\section*{Dilute Ni in the Cu d band: how the ATA self-energy responds to a change}

\subsection*{The question}

A copper wiring metal contains a small fraction $x$ of dissolved nickel. Disorder gives its d states a scattering width $\Gamma$ and an energy shift $R$. In which direction, and by how much, do they respond when

\begin{enumerate}
\item the nickel fraction is doubled,
\item the level difference between Ni and Cu changes sign,
\item the level difference is doubled,
\item the metal is heated and its lattice expands,
\item the calculation starts from the pure host instead of the virtual crystal?
\end{enumerate}

Each answer follows from the self-energy of the average T-matrix approximation (ATA), derived first.

\subsection*{Model and conventions}

Each site carries one d orbital, and the Hamiltonian is
\begin{equation}
H=\sum_i |i\rangle\,\varepsilon_i\,\langle i| + W .
\end{equation}
The level $\varepsilon_i$ is $e_A$ on a Cu site (probability $1-x$) and $e_B=e_A+\delta$ on a Ni site (probability $x$). Sites are occupied independently. The hopping operator $W$ is periodic, has zero diagonal elements and does not depend on the occupation.

A reference medium has the same level $e_r$ on every site. Its Green function is $G_0=(z-e_r-W)^{-1}$, with diagonal element
\begin{equation}
F=F_0(z-e_r),\qquad F_0(\zeta)=\langle i|(\zeta-W)^{-1}|i\rangle .
\end{equation}
Energies on the real axis are approached from above, $z=E+i0$. The full self-energy $\Sigma$ includes the reference level: $\Sigma=e_r+s$.

\subsection*{From multiple scattering to the self-energy}

Relative to the reference, site $i$ has the potential $v_i=\varepsilon_i-e_r$. Summing repeated scattering on that site gives
\begin{equation}
t_i=\frac{v_i}{1-v_iF}.
\end{equation}
With $P_i=|i\rangle\langle i|$, the total T-matrix is $T=\sum_i Q_i$, where
\begin{equation}
Q_i=t_iP_i\Big(1+G_0\sum_{j\ne i}Q_j\Big).
\end{equation}
The ATA replaces the average of the product $t_iQ_j$ by $\langle t\rangle\langle Q_j\rangle$. Since $P_iG_0\langle Q_i\rangle=F\langle Q_i\rangle$, this decoupling gives
\begin{equation}
(1+\langle t\rangle F)\,\langle Q_i\rangle=\langle t\rangle P_i\,(1+G_0\langle T\rangle).
\end{equation}
Summing over $i$ yields $\langle T\rangle=s(1+G_0\langle T\rangle)$, and therefore
\begin{equation}
\langle G\rangle=(z-e_r-s-W)^{-1},\qquad s=\frac{\langle t\rangle}{1+\langle t\rangle F}.
\label{eq:ata}
\end{equation}

\textbf{Virtual-crystal reference.} Take $e_r=e_{av}=e_A+x\delta$. The potentials are $-x\delta$ on Cu and $(1-x)\delta$ on Ni, so that
\begin{equation}
\langle t\rangle=\frac{x(1-x)\delta^2F}{(1+x\delta F)\,[1-(1-x)\delta F]} .
\end{equation}
Inserting this in \eqref{eq:ata} gives
\begin{equation}
\Sigma=e_{av}+\frac{x(1-x)\delta^2F}{1-(1-2x)\delta F},\qquad F=F_0(z-e_{av}).
\label{eq:vc}
\end{equation}

\textbf{Host reference.} Take $e_r=e_A$ and write $F_A=F_0(z-e_A)$. Now only Ni scatters, and
\begin{equation}
\Sigma=e_A+\frac{x\delta}{1-(1-x)\delta F_A}.
\label{eq:host}
\end{equation}

\textbf{Linear term in $x$.} In a finite crystal with $z$ off the real axis, the derivative of $\langle G\rangle$ at $x=0$ is the sum of the changes in $G$ caused by one Ni atom on each site in turn. That sum is $t\,G_0^2$, with
\begin{equation}
t=\frac{\delta}{1-\delta F_A}.
\end{equation}
The exact self-energy thus begins with $e_A+xt$. Both \eqref{eq:vc} and \eqref{eq:host} reproduce this term.

\subsection*{A band that can be worked by hand}

The band energies $W_k$ are assumed to have a semi-elliptic density of half-width $w$:
\begin{equation}
\rho_0(u)=\frac{2}{\pi w^2}\sqrt{w^2-u^2},\qquad |u|<w .
\end{equation}
Integrating $\rho_0(u)/(\zeta-u)$ over the band gives, for $\zeta=\omega+i0$ with $|\omega|<w$,
\begin{equation}
F_0=\frac{2}{w^2}\left(\omega-i\sqrt{w^2-\omega^2}\right).
\label{eq:F0}
\end{equation}
At the centre of the virtual-crystal band, $E=e_{av}$, this is $F=-2i/w$. With $s=R-i\Gamma$ and $\kappa=1-2x$, equation \eqref{eq:vc} becomes
\begin{equation}
\Gamma=\frac{2x(1-x)\delta^2w}{w^2+4\kappa^2\delta^2},\qquad
R=-\frac{4x(1-x)\kappa\,\delta^3}{w^2+4\kappa^2\delta^2}.
\label{eq:gamma}
\end{equation}
At this fixed energy the spectral function is
\begin{equation}
A_k=\frac{1}{\pi}\,\frac{\Gamma}{(W_k+R)^2+\Gamma^2},
\end{equation}
so $\Gamma$ is the half-width of a Lorentzian in the band energy $W_k$.

The starting point is $x=0.05$, with an assumed half-width $w=1.5$ eV and an assumed level difference $\delta=1.0$ eV. Equation \eqref{eq:gamma} gives $\Gamma=26.0$ meV and $R=-31.1$ meV. These values, and the responses below, belong to the model. Changes 1 to 4 are evaluated at $E=e_{av}$, an energy that moves with the alloy when $x$ or $\delta$ changes.

\subsection*{Change 1: twice as much nickel}

\textbf{Reasoning.} More scatterers mean a larger width, and the linear term alone would double it. Two corrections compete. The factor $1-x$ lowers the width per Ni atom. The factor $\kappa^2$ in the denominator also falls with $x$, which raises it. Expanding \eqref{eq:gamma} shows which one wins:
\begin{equation}
\frac{\Gamma}{x}=\frac{2\delta^2w}{w^2+4\delta^2}\left[1+x\left(\frac{16\delta^2}{w^2+4\delta^2}-1\right)+O(x^2)\right].
\end{equation}
The bracket grows with $x$ to this order if $12\delta^2>w^2$. The chosen parameters satisfy this condition, so the width should more than double.

\textbf{Calculation.} At $x=0.10$ the full formula gives $\Gamma=56.1$ meV, a factor of 2.16. The excess over 2 is the net effect of the two corrections.

\subsection*{Change 2: the Ni level lies below the Cu level}

\textbf{Reasoning.} At the band centre $F$ is purely imaginary. Replacing $\delta$ by $-\delta$ in \eqref{eq:vc} then turns $s$ into $-s^*$. The width must stay the same and the shift must change sign.

\textbf{Calculation.} For $\delta=-1.0$ eV, \eqref{eq:gamma} gives $\Gamma=26.0$ meV and $R=31.1$ meV. The width at this energy therefore cannot reveal whether the Ni level lies above or below the Cu level, whereas the sign of $R$ can.

\subsection*{Change 3: twice the level difference}

\textbf{Reasoning.} The numerator of $\Gamma$ contains $\delta^2$ and would give a factor of 4. Repeated scattering on the same site adds $\delta^2$ to the denominator as well, so the factor must be smaller:
\begin{equation}
\frac{\Gamma(2\delta)}{\Gamma(\delta)}=4\,\frac{w^2+4\kappa^2\delta^2}{w^2+16\kappa^2\delta^2}.
\end{equation}
For nonzero $\kappa\delta$ this ratio lies between 1 and 4. As $|\delta|$ grows without bound, the width approaches
\begin{equation}
\Gamma_\infty=\frac{x(1-x)w}{2\kappa^2}.
\end{equation}

\textbf{Calculation.} The width rises to 37.5 meV, a factor of 1.44. The ceiling is $\Gamma_\infty=44.0$ meV.

The full width bends away from the second-order estimate $2x(1-x)\delta^2/w$ and levels off towards the ceiling as $\delta$ grows, plotted here at $E=e_{av}$ for $x=0.05$ and $w=1.5$ eV. The estimate and the ceiling cross at $\delta=w/(2\kappa)=0.833$ eV, where the full width is half of $\Gamma_\infty$.

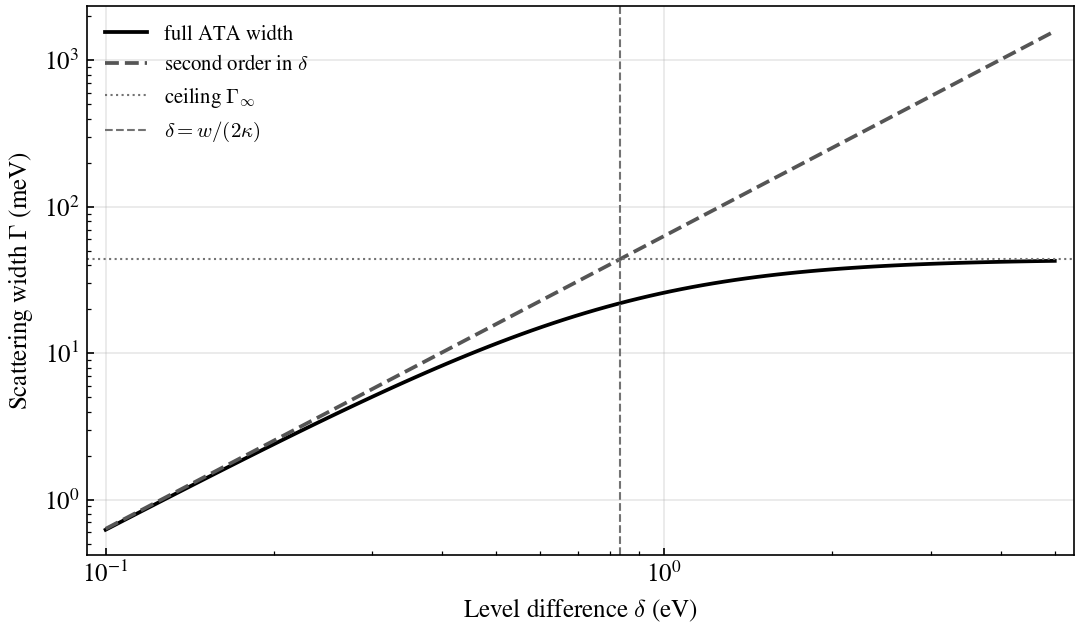

\subsection*{Change 4: a hotter, expanded lattice}

\textbf{Reasoning.} Expansion weakens the hopping and narrows the band. A smaller $w$ makes $|F|=2/w$ larger, which strengthens both the numerator and the denominator of \eqref{eq:vc}. The logarithmic slope decides between them:
\begin{equation}
\frac{d\ln\Gamma}{d\ln w}=\frac{4\kappa^2\delta^2-w^2}{4\kappa^2\delta^2+w^2}.
\label{eq:slope}
\end{equation}
The slope is positive if $2\kappa|\delta|>w$. Here $2\kappa\delta=1.80$ eV exceeds $w$, so band narrowing should reduce the width. The slope is 0.180, which makes the relative change in $\Gamma$ smaller than that in $w$.

\textbf{Calculation.} Let the metal warm by 100 K from 293 K. The compiled linear expansion coefficient of Cu is $\alpha=16.5$ ppm/K at 293 K (Kaye and Laby Online, NPL). It is applied to the dilute alloy and held constant over the interval. The half-width is assumed to scale with the lattice constant $a$ as $w\propto a^{-p}$ with $p=5$. Atoms stay at their mean positions, while $x$ and $\delta$ are fixed. To first order,
\begin{equation}
\frac{\Delta\Gamma}{\Gamma}=-p\,\alpha\,\Delta T\,\frac{d\ln\Gamma}{d\ln w},
\end{equation}
which gives $-0.149$ percent. Inserting the new half-width directly in \eqref{eq:gamma} gives $-0.152$ percent.

With half the level difference, $2\kappa\delta$ falls below $w$ and the sign reverses: the same heating changes $\Gamma$ by $+0.386$ percent. The direction of the response thus depends on the strength of the scatterer.

\subsection*{Change 5: another reference medium}

\textbf{Reasoning.} Here the alloy stays the same and the starting point of the approximation changes. Both references share the linear term $xt$, so their difference begins at order $x^2$. Expanding at fixed $z$, with a prime for the derivative of $F_0$ with respect to its argument, gives
\begin{align}
\Sigma_{\rm host}&=e_A+xt-x^2t^2F_A+O(x^3),\\
\Sigma_{\rm vc}&=e_A+xt-x^2t^2\left(F_A+\delta F_A^2+\delta F_A'\right)+O(x^3).
\end{align}
At the host band centre, $E=e_A$, equation \eqref{eq:F0} gives $F_A=-2i/w$ and $F_A'=2/w^2$. With $\Gamma=-\mathrm{Im}\,\Sigma$, the widths differ by
\begin{equation}
\Gamma_{\rm vc}-\Gamma_{\rm host}=\frac{8x^2\delta^4w}{(w^2+4\delta^2)^2}+O(x^3).
\end{equation}
The leading term is positive for either sign of $\delta$. The virtual-crystal reference should therefore give the larger width at small $x$.

\textbf{Calculation.} At $E=e_A$ the host formula \eqref{eq:host} gives 24.3 meV. The virtual-crystal formula \eqref{eq:vc}, with $F=F_0(-x\delta+i0)$, gives 25.1 meV. The difference is 0.80 meV, and the leading term predicts 0.77 meV.

\subsection*{Summary at the virtual-crystal band centre}

\begin{center}
\begin{tabular}{lrr}
Condition & $\Gamma$ (meV) & $R$ (meV) \\
\hline
Starting point & 25.96 & $-31.15$ \\
Twice the Ni fraction & 56.13 & $-59.88$ \\
Level difference reversed & 25.96 & $31.15$ \\
Level difference doubled & 37.48 & $-89.94$ \\
Heated by 100 K & 25.92 & $-31.36$ \\
\end{tabular}
\end{center}

Since $F$ is purely imaginary here, the second-order estimate $s\approx x(1-x)\delta^2F$ gives $R=0$. The denominator of \eqref{eq:vc} therefore accounts for the whole shift $R$. It also accounts for the width responses that this estimate would miss: the more than doubled width in change 1, the ceiling in change 3 and the reduced width on heating in change 4.